# How do the phase and brightness of a π-shifting EUV absorber respond when one parameter changes?

## Question

I am studying a palladium absorber on an EUV mask, lit at a wavelength of 13.5 nm and at 6° from the normal. For the optics I use a model absorber of index $n=1-\delta+i\beta$, with the assumed values $\delta$ = 0.12 and $\beta$ = 0.04. A phase shift of $\pi$ on the way down and back is supposed to need the thickness $h=\lambda\cos\theta/(4\delta)$, and the reflected intensity is then supposed to drop by the factor $\exp(-2\pi\beta/\delta)$.

The second formula contains neither angle nor wavelength, although a tilted ray crosses more material. How can that be? And which way do phase and intensity move, and by how much, if I change the thickness, the angle, the density, the wavelength, one optical constant or the temperature?

## Answer

Each change poses two questions: what happens to the film **as made**, and what happens after **retuning**, that is, after choosing a new thickness that restores the phase $\pi$. In the film as made, a tilted ray is absorbed more, but it also collects more phase shift in the same proportion. Thinning the film to restore the phase therefore restores the intensity too.

Since $\delta$ and $\beta$ are assumed, the optical numbers below belong to the model absorber and are not data for palladium.

### Premises and the basic result

1. A plane wave with time factor $e^{-i\omega t}$ and electric field parallel to the surface arrives from vacuum at the angle $\theta$ to the normal. Its wavenumber is $k=2\pi/\lambda$, and $\beta>0$ means absorption.
2. The absorber is a laterally uniform layer of thickness $h$, without feature edges, on a mirror.
3. We follow the *double-pass wave*, which goes down once, reflects once and comes back up. The absorber's faces transmit it with coefficient 1, and the mirror has the same amplitude reflection coefficient $r_M$ with and without absorber.
4. We work to first order in $\delta$ and $\beta$, taking both as small compared with $\cos^2\theta$.

The wavevector component along the surface is conserved, so the normal component in the absorber is $kq$, with

$$q=\sqrt{n^2-\sin^2\theta}\approx\cos\theta+\frac{-\delta+i\beta}{\cos\theta}.$$

In the plane of the top face, the returning wave has the amplitude $r_Me^{2ikqh}$. With vacuum in place of the absorber it would be $r_Me^{2ikh\cos\theta}$. The mirror cancels in the ratio,

$$a=e^{2ikh(q-\cos\theta)}\equiv\sqrt R\,e^{-i\varphi}.$$

Here $\varphi$ is the phase by which the wave falls short of the vacuum wave, and $R$ is its intensity relative to that from the bare mirror. Inserting $q$ gives

$$\varphi=\frac{4\pi\delta h}{\lambda\cos\theta},\qquad R=\exp\left(-\frac{8\pi\beta h}{\lambda\cos\theta}\right)=\exp\left(-\frac{2\beta}{\delta}\,\varphi\right).\tag{1}$$

Setting $\varphi=\pi$ gives your two formulas:

$$h_\pi=\frac{\lambda\cos\theta}{4\delta},\qquad R_\pi=e^{-A},\qquad A=\frac{2\pi\beta}{\delta}.\tag{2}$$

Phase and absorption both grow with the path measured in wavelengths, $2h/(\lambda\cos\theta)$. Fixing the phase fixes that path, and the ratio $\beta/\delta$ is what remains. Your starting point has $h_\pi$ = 27.97 nm, $A$ = 2.09 and $R_\pi$ = 12.31 %.

### One rule for the responses

Logarithmic differentiation of (1) at the starting point gives

$$d\ln\varphi=d\ln\delta+d\ln h-d\ln\lambda+\tan\theta\,d\theta,$$

$$d\ln R=-A\left[d\ln\varphi+d\ln(\beta/\delta)\right].\tag{3}$$

For a finite change that leaves $\beta/\delta$ unchanged and multiplies the phase by a factor $s$, equation (1) gives

$$\varphi=\pi s,\qquad R=R_\pi^{\,s}.\tag{4}$$

Because $R_\pi<1$, **more phase means less light**. In the model, each extra degree multiplies $R$ by 0.9884. Retuning divides the thickness by $s$ and brings back $R_\pi$. For each such change it is thus enough to find $s$. Below, a subscript 0 marks a starting value.

### 1. A thicker film

*Reasoning.* The path lengthens while the material stays the same. The phase must rise and the intensity fall.

*Calculation.* Here $s=1+\Delta h/h_\pi$. An extra 1 nm raises the phase by 6.44° and lowers $R$ by 7.21 % of its starting value. Conversely, holding the phase within ±3° requires the thickness to stay within ±0.466 nm.

### 2. A different angle

*Reasoning.* Tilting lengthens the path as $1/\cos\theta$, so the phase rises and the intensity falls. For small angles $1/\cos\theta\approx1+\theta^2/2$. Doubling the angle should then add about three times as much phase as going to normal incidence removes.

*Calculation.* Here $s=\cos\theta_0/\cos\theta$. At 12° the phase rises by 3.01° and $R$ falls to 11.89 %. At normal incidence the phase falls by 0.986° and $R$ rises to 12.46 %. The two phase changes stand in the ratio 3.06.

Retuning for the larger angle needs a *thinner* film, 27.51 nm. Its slanted path equals the original one, which resolves your puzzle.

### 3. A less dense film

Take the atoms to scatter independently, with number density $N$ and forward scattering factor $f_1-if_2$. With $r_e$ the classical electron radius, the index then has

$$\delta=\frac{r_e\lambda^2Nf_1}{2\pi},\qquad\beta=\frac{r_e\lambda^2Nf_2}{2\pi}.\tag{5}$$

We take $f_1$ and $f_2$ to be independent of density and temperature.

*Reasoning.* Removing atoms lowers $\delta$ and $\beta$ by the same factor. The film as made shifts the phase less and passes more light. Retuning puts the missing atoms back as extra thickness, so it returns to the original attenuation.

*Calculation.* Here $s=N/N_0$. A density lower by 10 % lowers the phase by 18° and raises $R$ to 15.18 %. The retuned film is 31.08 nm thick and again gives $R_\pi$.

### 4. A longer wavelength

*Reasoning.* Fewer wavelengths fit into the film, which lowers the phase. But (5) contains a factor $\lambda^2$, which raises it. The sign therefore depends on what is held fixed.

*Calculation.* Assume that both $\delta$ and $\beta$ vary as $\lambda^p$. Then

$$s=(\lambda/\lambda_0)^{p-1},$$

and the response changes sign at $p=1$. Lengthen the wavelength by 1 % under two assumed laws:

- With fixed optical constants, $p=0$. The phase falls by 1.78° and $R$ rises to 12.57 %.
- With fixed scattering factors, $p=2$. The phase rises by 1.80° and $R$ falls to 12.06 %.

Retuning recovers $R_\pi$ in both cases. The statement that $R_\pi$ is independent of wavelength means independent *at fixed* $\beta/\delta$. If that ratio varies with wavelength, $R_\pi$ follows it as in the next case.

### 5. One optical constant at a time

*Reasoning.* In (1), $\beta$ is absent from the phase, and $\delta$ is absent from the intensity at fixed thickness. Raising $\beta$ thus darkens the film without detuning it. Raising $\delta$ detunes it without darkening it, and the thinner film that restores the phase absorbs less.

*Calculation.* Equation (2) gives

$$d\ln R_\pi=A\,(d\ln\delta-d\ln\beta).$$

Since $A>1$ in the model, a small relative change in either constant produces a larger relative change in $R_\pi$.

Raising $\beta$ by 10 % lowers $R$ to 9.99 %, with the phase still at $\pi$. Raising $\delta$ by 10 % adds 18° of phase at unchanged $R$. The retuned film is then 25.43 nm thick and gives 14.90 %.

### 6. A warmer film

*Reasoning.* Expansion thickens the film but also dilutes it. By (1) and (5), both $\varphi$ and $\ln R$ are proportional to $Nh$, the number of atoms per unit area. A film free to spread sideways loses atoms per area, so its phase falls and it brightens. A film that cannot spread keeps $Nh$, so neither quantity changes.

*Calculation.* For palladium take the compiled room-temperature values $\alpha$ = 11.8 ppm/K for the linear expansion (Kaye and Laby) and $C_{11}$ = 227.1 GPa, $C_{12}$ = 176.04 GPa for the elastic constants (Blaschke). Treat them as constant over a rise of $\Delta T$ = 50 K, and write $u=\alpha\Delta T$.

In the free film, $h$ grows by the factor $1+u$ and $N$ falls by the factor $(1+u)^3$, so

$$s=(1+u)^{-2}\approx1-2u.$$

The phase falls by 0.212°, and $R$ rises by 0.247 % of its starting value.

For the clamped film, assume a linearly elastic crystal, initially unstressed, with a cube axis along the normal $z$, bonded to a substrate that does not expand. The in-plane strains are zero and the top face carries no stress:

$$\sigma_{zz}=C_{11}(\epsilon_{zz}-u)-2C_{12}u=0\quad\Rightarrow\quad\epsilon_{zz}=\left(1+\frac{2C_{12}}{C_{11}}\right)u.$$

The film thickens by 0.150 %, which is 2.55 times the free expansion. Counting this thickening without the dilution would predict an extra 0.271° of phase. But $N$ falls by the same factor $1+\epsilon_{zz}$ by which $h$ grows, so $s=1$.

### The responses side by side

| Change | Phase as made (°) | $R$ as made (%) | Retuned thickness (nm) | Retuned $R$ (%) |
|---|---|---|---|---|
| None | 180.0 | 12.31 | 27.97 | 12.31 |
| Thickness +1 nm | 186.4 | 11.43 | 27.97 | 12.31 |
| Angle doubled | 183.0 | 11.89 | 27.51 | 12.31 |
| Density −10 % | 162.0 | 15.18 | 31.08 | 12.31 |
| Wavelength +1 %, $p=0$ | 178.2 | 12.57 | 28.25 | 12.31 |
| Wavelength +1 %, $p=2$ | 181.8 | 12.06 | 27.69 | 12.31 |
| $\beta$ +10 % | 180.0 | 9.99 | 27.97 | 9.99 |
| $\delta$ +10 % | 198.0 | 12.31 | 25.43 | 14.90 |

The last column moves in the two rows where $\beta/\delta$ changes.

### Changing the premises

**Keep the square root in $q$.** Dropping premise 4, the definition of $a$ gives

$$h_\pi=\frac{\lambda}{4(\cos\theta-\operatorname{Re}q)},\qquad A=\frac{2\pi\operatorname{Im}q}{\cos\theta-\operatorname{Re}q}.\tag{6}$$

The second-order term of $q$ is $-(-\delta+i\beta)^2\sin^2\theta/(2\cos^3\theta)$. Including it gives

$$A\approx\frac{2\pi\beta}{\delta}\left[1+\frac{\delta^2+\beta^2}{2\delta}\tan^2\theta\right].$$

The correction is positive, so the retuned film darkens with tilt, and the independence of angle is a first-order result. Equation (6) gives $R_\pi$ = 12.29 % at 6° and 12.21 % at 12°, against 12.31 % from (2).

The retuned film loses far less light with tilt than the film as made, as the plot of $R$ against $\theta$ shows for $\delta$ = 0.12, $\beta$ = 0.04 and $\lambda$ = 13.5 nm. With the thickness held at 27.97 nm, the intensity from (1) falls ever more steeply. Restoring the phase $\pi$ at each angle gives a horizontal line in first order, from (2), and keeping the square root, as in (6), bends it only slightly downward.

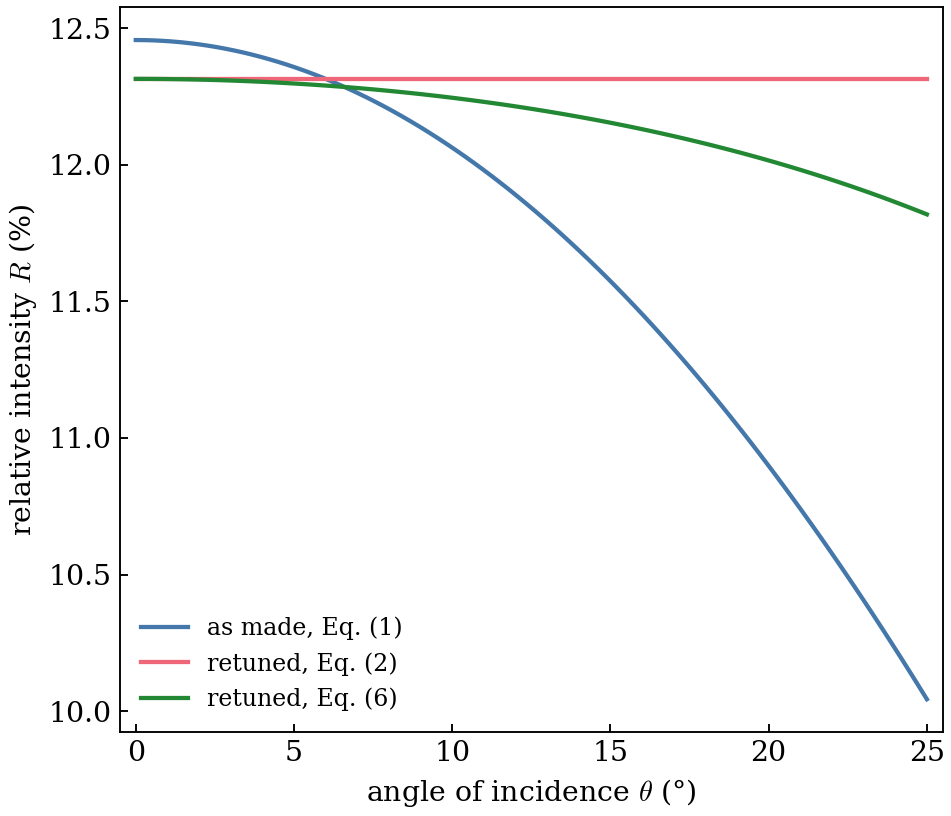

**Add the wave reflected at the top face.** Extend premise 3 by this one wave, whose Fresnel amplitude is $r_F=(\cos\theta-q)/(\cos\theta+q)$. It suffers no absorption, so its weight relative to the double-pass wave grows as $1/\sqrt R$. The ratio $a$ becomes $a(1+g)$, with

$$g=\frac{r_F}{r_M}e^{-2ikqh},\qquad |g|=\frac{|r_F|}{|r_M|\sqrt R}.$$

With an assumed $|r_M|$ = 0.8, at the starting angle and the thickness (6), $|g|$ = 0.243. As the phase of $r_M$ varies, $1+g$ runs round a circle of radius $|g|$ centred on 1. The total phase is therefore shifted by up to $\arcsin|g|$ = 14.1°, and the intensity is multiplied by a factor between $(1-|g|)^2$ = 0.573 and $(1+|g|)^2$ = 1.54.

Since $dg/dh=-2ikqg$, the total phase $\varphi_{\rm tot}=\varphi-\arg(1+g)$ has the slope

$$\frac{d\varphi_{\rm tot}}{dh}=2k(\cos\theta-\operatorname{Re}q)+2k\operatorname{Re}\frac{qg}{1+g}.$$

The first term is the double-pass slope, 6.44° per nm. The total is 15.5° per nm for $g=+|g|$ and −8.51° per nm for $g=-|g|$. The signs in the table are thus those of the double-pass wave. With the top-face wave added, the sign of the model's thickness response also depends on the phase of the mirror.